# How much Ni²⁺ does the diffuse layer on charged quartz hold?

**Question**

A quartz plate stands in dilute ammonium nitrate that contains a trace of nickel nitrate. I take the surface to be negatively charged, at a potential $-yk_BT/e$, and the nickel to be held electrostatically, without a chemical bond. If its bulk concentration is $c$, Boltzmann's law gives $c\,e^{2y}$ at the wall. Multiplying the surplus by the Debye length $1/\kappa$, I estimate the extra nickel per area as

$$\Gamma_{\rm est}=\frac{c}{\kappa}\left(e^{2y}-1\right).$$

Is the Debye length the right thickness to use? And does the amount go down if I dilute the bath with pure water?

**Answer**

In the Gouy–Chapman model the excess per area of a trace divalent cation is

$$\Gamma=\frac{2c}{\kappa}\left[\frac{e^{3y/2}-1}{3}+e^{y/2}-1\right].$$

This is smaller than your estimate for every $y>0$. Dilution lowers it if the surface keeps its potential and raises it if the surface keeps its charge. The eight problems below derive these statements, bound the error of the word "trace", and apply the result to your plate.

**Premises and conventions**

- The solid fills $x<0$ and has no field inside it. Its plane surface carries a uniform charge $-eS$ per area, where $e$ is the elementary charge and $S>0$. An $e$ with a variable in its exponent is the exponential function; $e^2$ is the square of the elementary charge.
- The liquid fills $x>0$ and is a continuum of uniform permittivity $\varepsilon=\varepsilon_r\varepsilon_0$. Units are SI.
- The ions are point charges in equilibrium at temperature $T$, with Boltzmann distributions in the mean potential $\psi(x)$. They neither bind to the surface nor form complexes.
- Far from the wall $\psi$ and its derivative vanish. The liquid there is a reservoir with number densities $n$ of monovalent cations, $c$ of divalent cations and $n+2c$ of monovalent anions. The model contains no other ions.

Define $v=-e\psi/k_BT$, so that $v(0)=y>0$. An ion of charge $ze$ and bulk density $n_z$ then has the local density $n_ze^{zv}$, and its excess per area is

$$\Gamma_z=n_z\int_0^\infty\left(e^{zv}-1\right)dx .$$

Without an index, $\Gamma$ means the excess of the divalent cation. The Bjerrum length, the inverse Debye length of the 1:1 salt and the mixing ratio are defined by

$$\ell_B=\frac{e^2}{4\pi\varepsilon k_BT},\qquad \kappa^2=8\pi\ell_Bn,\qquad r=\frac cn .$$

The *trace limit* means that $r$ is set to zero in the equation for the potential, which gives $\Gamma$ to first order in $c$. Two abbreviations recur: $w=e^{v/2}$ and its wall value $s=e^{y/2}$.

## Problem 1. The potential set by the salt

*Find the slope $v'$, the profile $v(x)$ and the relation between $S$ and $y$ in the trace limit.*

**Solution.** Poisson's equation with the three Boltzmann densities is

$$\varepsilon\psi''=-e\left[ne^{v}+2ce^{2v}-(n+2c)e^{-v}\right].$$

Since $e^2/\varepsilon k_BT=\kappa^2/2n$, it becomes

$$v''=\kappa^2\left[\sinh v+r\left(e^{2v}-e^{-v}\right)\right].\tag{1}$$

Put $r=0$, multiply by $2v'$ and integrate inward from the bulk, where $v=v'=0$:

$$v'^2=2\kappa^2(\cosh v-1)=4\kappa^2\sinh^2\frac v2 .$$

The slope cannot vanish while $v>0$, so $v$ falls monotonically from $y$ to zero and the negative root applies:

$$v'=-2\kappa\sinh\frac v2 .\tag{2}$$

The derivative of $\ln\tanh(v/4)$ with respect to $v$ is $1/[2\sinh(v/2)]$. Separating the variables therefore gives $\tanh(v/4)=\tanh(y/4)\,e^{-\kappa x}$, or

$$\frac{w-1}{w+1}=\frac{s-1}{s+1}\,e^{-\kappa x}.\tag{3}$$

By Gauss's law the field just outside the solid is $-\psi'(0)=-eS/\varepsilon$, that is, $v'(0)=-4\pi\ell_BS$. Inserting this in (2) gives Grahame's relation,

$$S=\frac{4n}{\kappa}\sinh\frac y2=\frac{2n}{\kappa}\left(s-\frac1s\right).\tag{4}$$

## Problem 2. The excess as an integral over the potential

*Remove $x$ from the definition of $\Gamma_z$. Show that the excesses of the two salt ions balance the surface charge.*

**Solution.** Because $v$ is monotonic it can serve as the variable of integration, with $dx=-dv/[2\kappa\sinh(v/2)]$ from (2):

$$\Gamma_z=\frac{n_z}{\kappa}\int_0^y\frac{e^{zv}-1}{2\sinh(v/2)}\,dv .$$

Substituting $dv=2\,dw/w$ and $2\sinh(v/2)=w-1/w$ makes the integrand rational:

$$\Gamma_z=\frac{2n_z}{\kappa}\int_1^s\frac{w^{2z}-1}{w^2-1}\,dw .\tag{5}$$

For $z=1$ the integrand is $1$, and for $z=-1$ it is $-1/w^2$. Both salt ions have the bulk density $n$ in the trace limit, so

$$\Gamma_{+1}=\frac{2n}{\kappa}(s-1),\qquad \Gamma_{-1}=-\frac{2n}{\kappa}\left(1-\frac1s\right).$$

Cations are in excess and anions in deficit. The net charge of the liquid per area, in units of $e$, is

$$\Gamma_{+1}-\Gamma_{-1}=\frac{2n}{\kappa}\left(s-\frac1s\right),$$

which equals $S$ by (4). Surface and liquid together are neutral.

## Problem 3. The divalent excess

*Evaluate (5) for $z=2$, find its limits for small and large $y$, and compare it with $\Gamma_{\rm est}$.*

**Solution.** For $z=2$ the integrand is $(w^4-1)/(w^2-1)=w^2+1$. Hence

$$\Gamma=\frac{2c}{\kappa}\left[\frac{s^3-1}{3}+s-1\right],$$

and with $s=e^{y/2}$,

$$\boxed{\;\Gamma=\frac{2c}{\kappa}\left[\frac{e^{3y/2}-1}{3}+e^{y/2}-1\right]\;}\tag{6}$$

Two equivalent forms are

$$\Gamma=\frac{2c}{3\kappa}\left(s^3+3s-4\right)=\frac{2c}{3\kappa}(s-1)\left(s^2+s+4\right).\tag{7}$$

For small $y$ the expansion of (6) begins $\Gamma=(c/\kappa)(2y+y^2+\dots)$. For large $y$ the cubic term dominates:

$$\Gamma\simeq\frac{2c}{3\kappa}\,e^{3y/2}.\tag{8}$$

The excess thus grows as $e^{3y/2}$, while the wall density grows as $e^{2y}$.

Your estimate is $\Gamma_{\rm est}=(c/\kappa)(s^4-1)$. Dividing by (7) and cancelling $s-1$ gives

$$\frac{\Gamma_{\rm est}}{\Gamma}=\frac{3(s+1)(s^2+1)}{2(s^2+s+4)}=1+\frac{(s-1)(3s^2+4s+5)}{2(s^2+s+4)} .$$

The ratio tends to $1$ as $y\to0$, exceeds $1$ for every $y>0$, and approaches $\tfrac32e^{y/2}$ at large $y$.

The same factorisation measures the preference of the layer for the divalent ion. Per unit of bulk density, the two cation excesses stand in the ratio

$$\frac{\Gamma/c}{\Gamma_{+1}/n}=\frac{s^2+s+4}{3},\tag{9}$$

which starts from $2$ at $y=0$ and approaches $e^y/3$ at large $y$.

## Problem 4. The thickness of the nickel layer

*Find the distance $x_{1/2}$ within which half of the excess lies. Which length replaces $1/\kappa$ at large $y$?*

**Solution.** The excess beyond a plane at $x$ is the integral (5) with its upper limit changed from $s$ to $w(x)$:

$$\Gamma_>(x)=\frac{2c}{3\kappa}\left(w^3+3w-4\right).\tag{10}$$

Setting this equal to $\Gamma/2$ gives the cubic

$$w^3+3w=\tfrac12\left(s^3+3s+4\right).$$

Its left side increases with $w$, so it has one real root. With $w=2\sinh t$ the left side equals $2\sinh3t$, and the root is

$$w_{1/2}=2\sinh\left[\frac13\operatorname{arsinh}\frac{s^3+3s+4}{4}\right].$$

The profile (3) converts it to a distance:

$$x_{1/2}=\frac1\kappa\ln\frac{(s-1)(w_{1/2}+1)}{(s+1)(w_{1/2}-1)} .\tag{11}$$

For the behaviour at large $y$, write (2) as $w'=-\tfrac12\kappa(w^2-1)$. Where $w\gg1$ this reduces to $(1/w)'=\kappa/2$, with the solution

$$w\simeq\frac{s}{1+x/b},\qquad b=\frac{2}{\kappa}\,e^{-y/2}.$$

The divalent density $cw^4$ therefore falls as $(1+x/b)^{-4}$ near the wall. Its integral is $c\,e^{2y}b/3$, which reproduces (8). In the same limit $w_{1/2}\simeq2^{-1/3}s$, so $x_{1/2}\simeq(2^{1/3}-1)\,b$.

This answers your first question. At large $y$ the thickness that multiplies the wall density is $b/3$, which is shorter than the Debye length by the factor $\tfrac23e^{-y/2}$.

## Problem 5. The meaning of "trace"

*Keep $r$ in (1), so that the divalent ions take part in the screening. Bound the error of (6) at a given surface potential.*

**Solution.** Multiplying (1) by $2v'$ and integrating from the bulk gives

$$v'^2=\kappa^2\left[4\sinh^2\frac v2+r\left(e^{2v}+2e^{-v}-3\right)\right].$$

The new term factorises:

$$e^{2v}+2e^{-v}-3=e^{-v}(e^v-1)^2(e^v+2)=4\sinh^2\frac v2\,(e^v+2).$$

The slope in the mixture is therefore

$$v'=-2\kappa\sinh\frac v2\,\sqrt{1+r(e^v+2)},\tag{12}$$

with $\kappa$ still defined by $n$ alone. The change of variable of Problem 2 now yields

$$\Gamma_{\rm mix}=\frac c\kappa\int_0^y\frac{e^{3v/2}+e^{v/2}}{\sqrt{1+r(e^v+2)}}\,dv .\tag{13}$$

Without the square root, (13) equals (6). Inside the interval of integration the square root lies between $1$ and $\sqrt{1+\eta}$, where

$$\eta=r\left(e^y+2\right).$$

The numerator is positive, so

$$\frac{\Gamma}{\sqrt{1+\eta}}<\Gamma_{\rm mix}<\Gamma .\tag{14}$$

Since $(1+\eta)^{-1/2}>1-\eta/2$, the excess in the mixture lies below (6) by a fraction less than $\eta/2$.

The trace condition is thus $\eta\ll1$. It contains $re^y$, the ratio of divalent to monovalent cations *at the wall*, and at large $y$ it is a stronger requirement than $c\ll n$.

## Problem 6. Dilution and added salt

*The bath is diluted by a factor $D>1$, so that $n\to n/D$ and $c\to c/D$. Find the change in $\Gamma$ (a) at fixed potential and (b) at fixed charge. (c) What does added 1:1 salt do at fixed $c$?*

**Solution.** (a) At fixed $y$ the bracket in (6) is constant and $\Gamma\propto c/\sqrt n$. The excess falls by the factor $\sqrt D$.

(b) At fixed $S$ the potential adjusts according to (4). Writing $p=\sinh(y/2)$,

$$p=\frac{S\kappa}{4n}=S\sqrt{\frac{\pi\ell_B}{2n}},\qquad s=p+\sqrt{1+p^2}.\tag{15}$$

Dividing (7) by (4) and using $s-1/s=(s-1)(s+1)/s$ gives

$$\Gamma=\frac{rS}{3}\left(s^2+\frac{4s}{s+1}\right).\tag{16}$$

Dilution leaves $r$ and $S$ unchanged and multiplies $p$ by $\sqrt D$, so $s$ rises. Both terms in the bracket of (16) increase with $s$. Hence **dilution at fixed charge increases the divalent excess**, although it lowers the bulk concentration.

For $p\gg1$ one has $s\simeq2p$, and (16) becomes

$$\Gamma\simeq\frac{2\pi}{3}\,\frac{\ell_B\,c\,S^3}{n^2},\tag{17}$$

which is proportional to $D$.

The parameter $\eta$ also rises with $s$, so these statements apply to dilutions for which $\eta\ll1$ still holds. In the mixture, neutrality reads $S=\Gamma_{+1}+2\Gamma_{\rm mix}-\Gamma_{-1}$ with $\Gamma_{+1}>0$ and $\Gamma_{-1}<0$. It limits the excess to $\Gamma_{\rm mix}<S/2$ at any dilution.

(c) At fixed $y$, added salt lowers $\Gamma$ as $n^{-1/2}$. At fixed $S$ it lowers both $r$ and $s$ in (16). Added salt therefore reduces the excess under either boundary condition.

## Problem 7. The error at fixed charge

*When $S$ is given, the divalent ions also shift the surface potential. Bound the error of (16), including this shift.*

**Solution.** Let $y$ and $\eta$ be the values obtained from (15), and let $y_m$ be the reduced potential drop in the mixture. Gauss's law applied to (12) gives

$$\sinh\frac{y_m}{2}\,\sqrt{1+r\left(e^{y_m}+2\right)}=p .\tag{18}$$

The square root exceeds $1$, so $y_m<y$. The square root is then less than $\sqrt{1+\eta}$, and

$$\sinh\frac{y_m}{2}=\lambda p\qquad\text{with}\qquad(1+\eta)^{-1/2}<\lambda<1 .$$

Using $S=4np/\kappa$, write the trace result (16) as

$$\Gamma=\frac{4c}{3\kappa}\,p\left(s^2+\frac{4s}{s+1}\right).$$

When $p$ is replaced by $\lambda p$, the quantity $s=p+\sqrt{1+p^2}$ stays above $\lambda$ times its former value. The bracket consequently stays above $\lambda^2$ times its former value, and so

$$\lambda^3\,\Gamma(y)<\Gamma(y_m)<\Gamma(y).$$

Applying (14) at the potential $y_m$ lowers the left side by no more than a further factor $\sqrt{1+\eta}$. The result is

$$\frac{\Gamma}{(1+\eta)^2}<\Gamma_{\rm mix}<\Gamma .\tag{19}$$

At given charge, the excess in the mixture lies below the trace result by a fraction less than $2\eta$.

## Problem 8. Ni²⁺ near quartz in ammonium nitrate

*Bath A is at 298 K and contains 1 mol/m³ of NH₄NO₃ and 1.0 × 10⁻⁵ mol/m³ of Ni(NO₃)₂ (1 mol/m³ is 1 mmol/L). Treat both salts as fully dissociated. The model has two assumed parameters, a relative permittivity of 78 for the liquid and a surface charge of 5.0 × 10¹² negative elementary charges per cm².*

*(a) Find the nickel excess and its thickness. (b) Repeat at the same surface charge for bath B, in which the ammonium nitrate is raised to 10 mol/m³, and for bath C, which is A diluted by a factor of 10. (c) Find the total nickel within 1000 nm of the plate in each bath.*

**Solution.** The numbers below rest on the two assumed parameters and are results of the model. Molar concentrations are multiplied by Avogadro's constant to give $n$ and $c$.

(a) The Bjerrum length is 0.719 nm, and the Debye length of bath A is 9.59 nm. Equation (15) gives $p$ = 2.17 and $s$ = 4.55. Hence $y$ = 3.03, and the surface potential is −77.8 mV. Equation (6) then gives

**$\Gamma$ = 4.00 × 10⁸ nickel ions per cm².**

Your estimate gives 2.47 × 10⁹ per cm², which is 6.18 times as much. By (11), half of the excess lies within 1.25 nm of the wall, a fraction 0.13 of the Debye length.

According to (9), the layer prefers Ni²⁺ to NH₄⁺ by a factor of 9.75. Nickel balances a fraction $2\Gamma/S$ = 1.60 × 10⁻⁴ of the surface charge.

To express the excess as a coverage, take the face to be the basal plane of α-quartz. The compiled lattice constant $a$ = 4.9137 Å (Sutter 2016) gives a surface cell of area $\sqrt3\,a^2/2$ = 0.209 nm². The assumed charge amounts to 0.0105 elementary charges per cell, and the excess to 8.36 × 10⁻⁷ nickel ions per cell.

(b) The same formulas give, for the three baths:

| Quantity | A | B (salt added) | C (diluted) |
|---|---|---|---|
| Debye length (nm) | 9.59 | 3.03 | 30.3 |
| $y$ | 3.03 | 1.28 | 5.24 |
| Surface potential (mV) | −77.8 | −32.9 | −135 |
| $\Gamma$ (cm⁻²) | 4.00 × 10⁸ | 1.04 × 10⁷ | 3.22 × 10⁹ |
| $\Gamma/c$ (nm) | 664 | 17.2 | 5.35 × 10⁴ |
| Error bound $2\eta$ | 4.54 × 10⁻⁴ | 1.12 × 10⁻⁵ | 0.00383 |

The length $\Gamma/c$ is the thickness of bulk liquid that contains as much nickel as the excess.

The bound (19) is below one percent in all three baths and is largest in C. For that bath, solving (18) and integrating (13) numerically up to $y_m$ gives an excess 0.34 percent below the trace result, within the bound of 0.38 percent. The limiting law (17) gives 3.13 × 10⁹ per cm² for the same bath.

Adding salt reduces the excess by a factor of 38.6, whereas dilution raises it by a factor of 8.06. If the surface instead kept the potential that it has in bath A, the same dilution would lower the excess to 1.26 × 10⁸ per cm².

The plot below follows the excess in the trace limit as bath A is diluted by a factor $D$, with the surface keeping either its assumed charge of 5.0 × 10¹² negative elementary charges per cm² or its potential of −77.8 mV. The two curves start from the same value and move in opposite directions. At fixed potential the excess falls as $D^{-1/2}$, while at fixed charge it rises and approaches the limiting law (17), which is proportional to $D$.

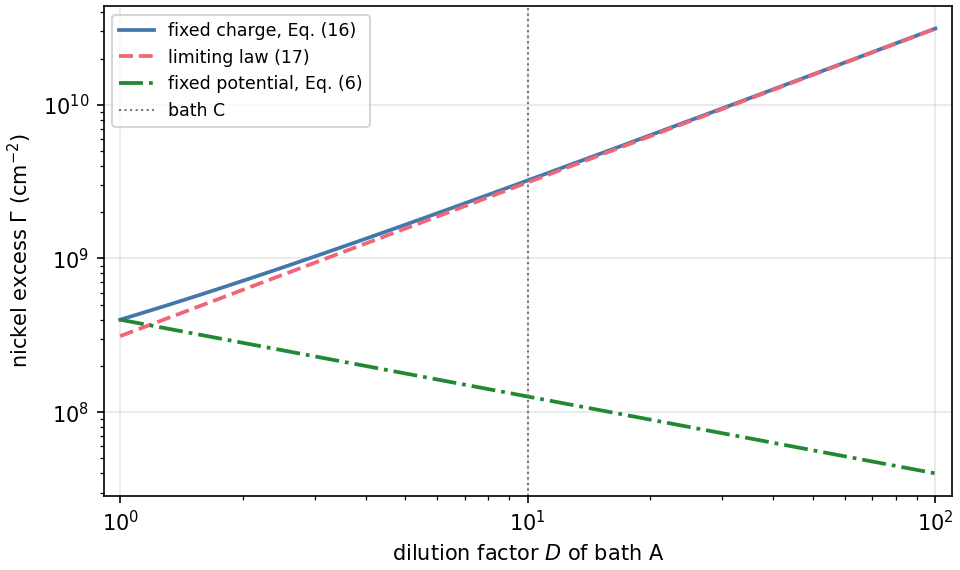

(c) The nickel per area within a distance $h$ of the wall is the bulk share plus the part of the excess that lies inside $h$:

$$N(h)=ch+\Gamma-\Gamma_>(h),$$

where $\Gamma_>(h)$ follows from (3) and (10). For $h$ = 1000 nm this is 1.00 × 10⁹ per cm² in bath A, 6.13 × 10⁸ per cm² in bath B and 3.28 × 10⁹ per cm² in bath C.

At the assumed fixed charge, the liquid within this distance of the plate therefore holds 3.27 times as much nickel after dilution as before, although the bulk concentration has fallen by a factor of 10. Adding ammonium nitrate at unchanged nickel concentration reduces the same amount to 0.611 of its value in bath A.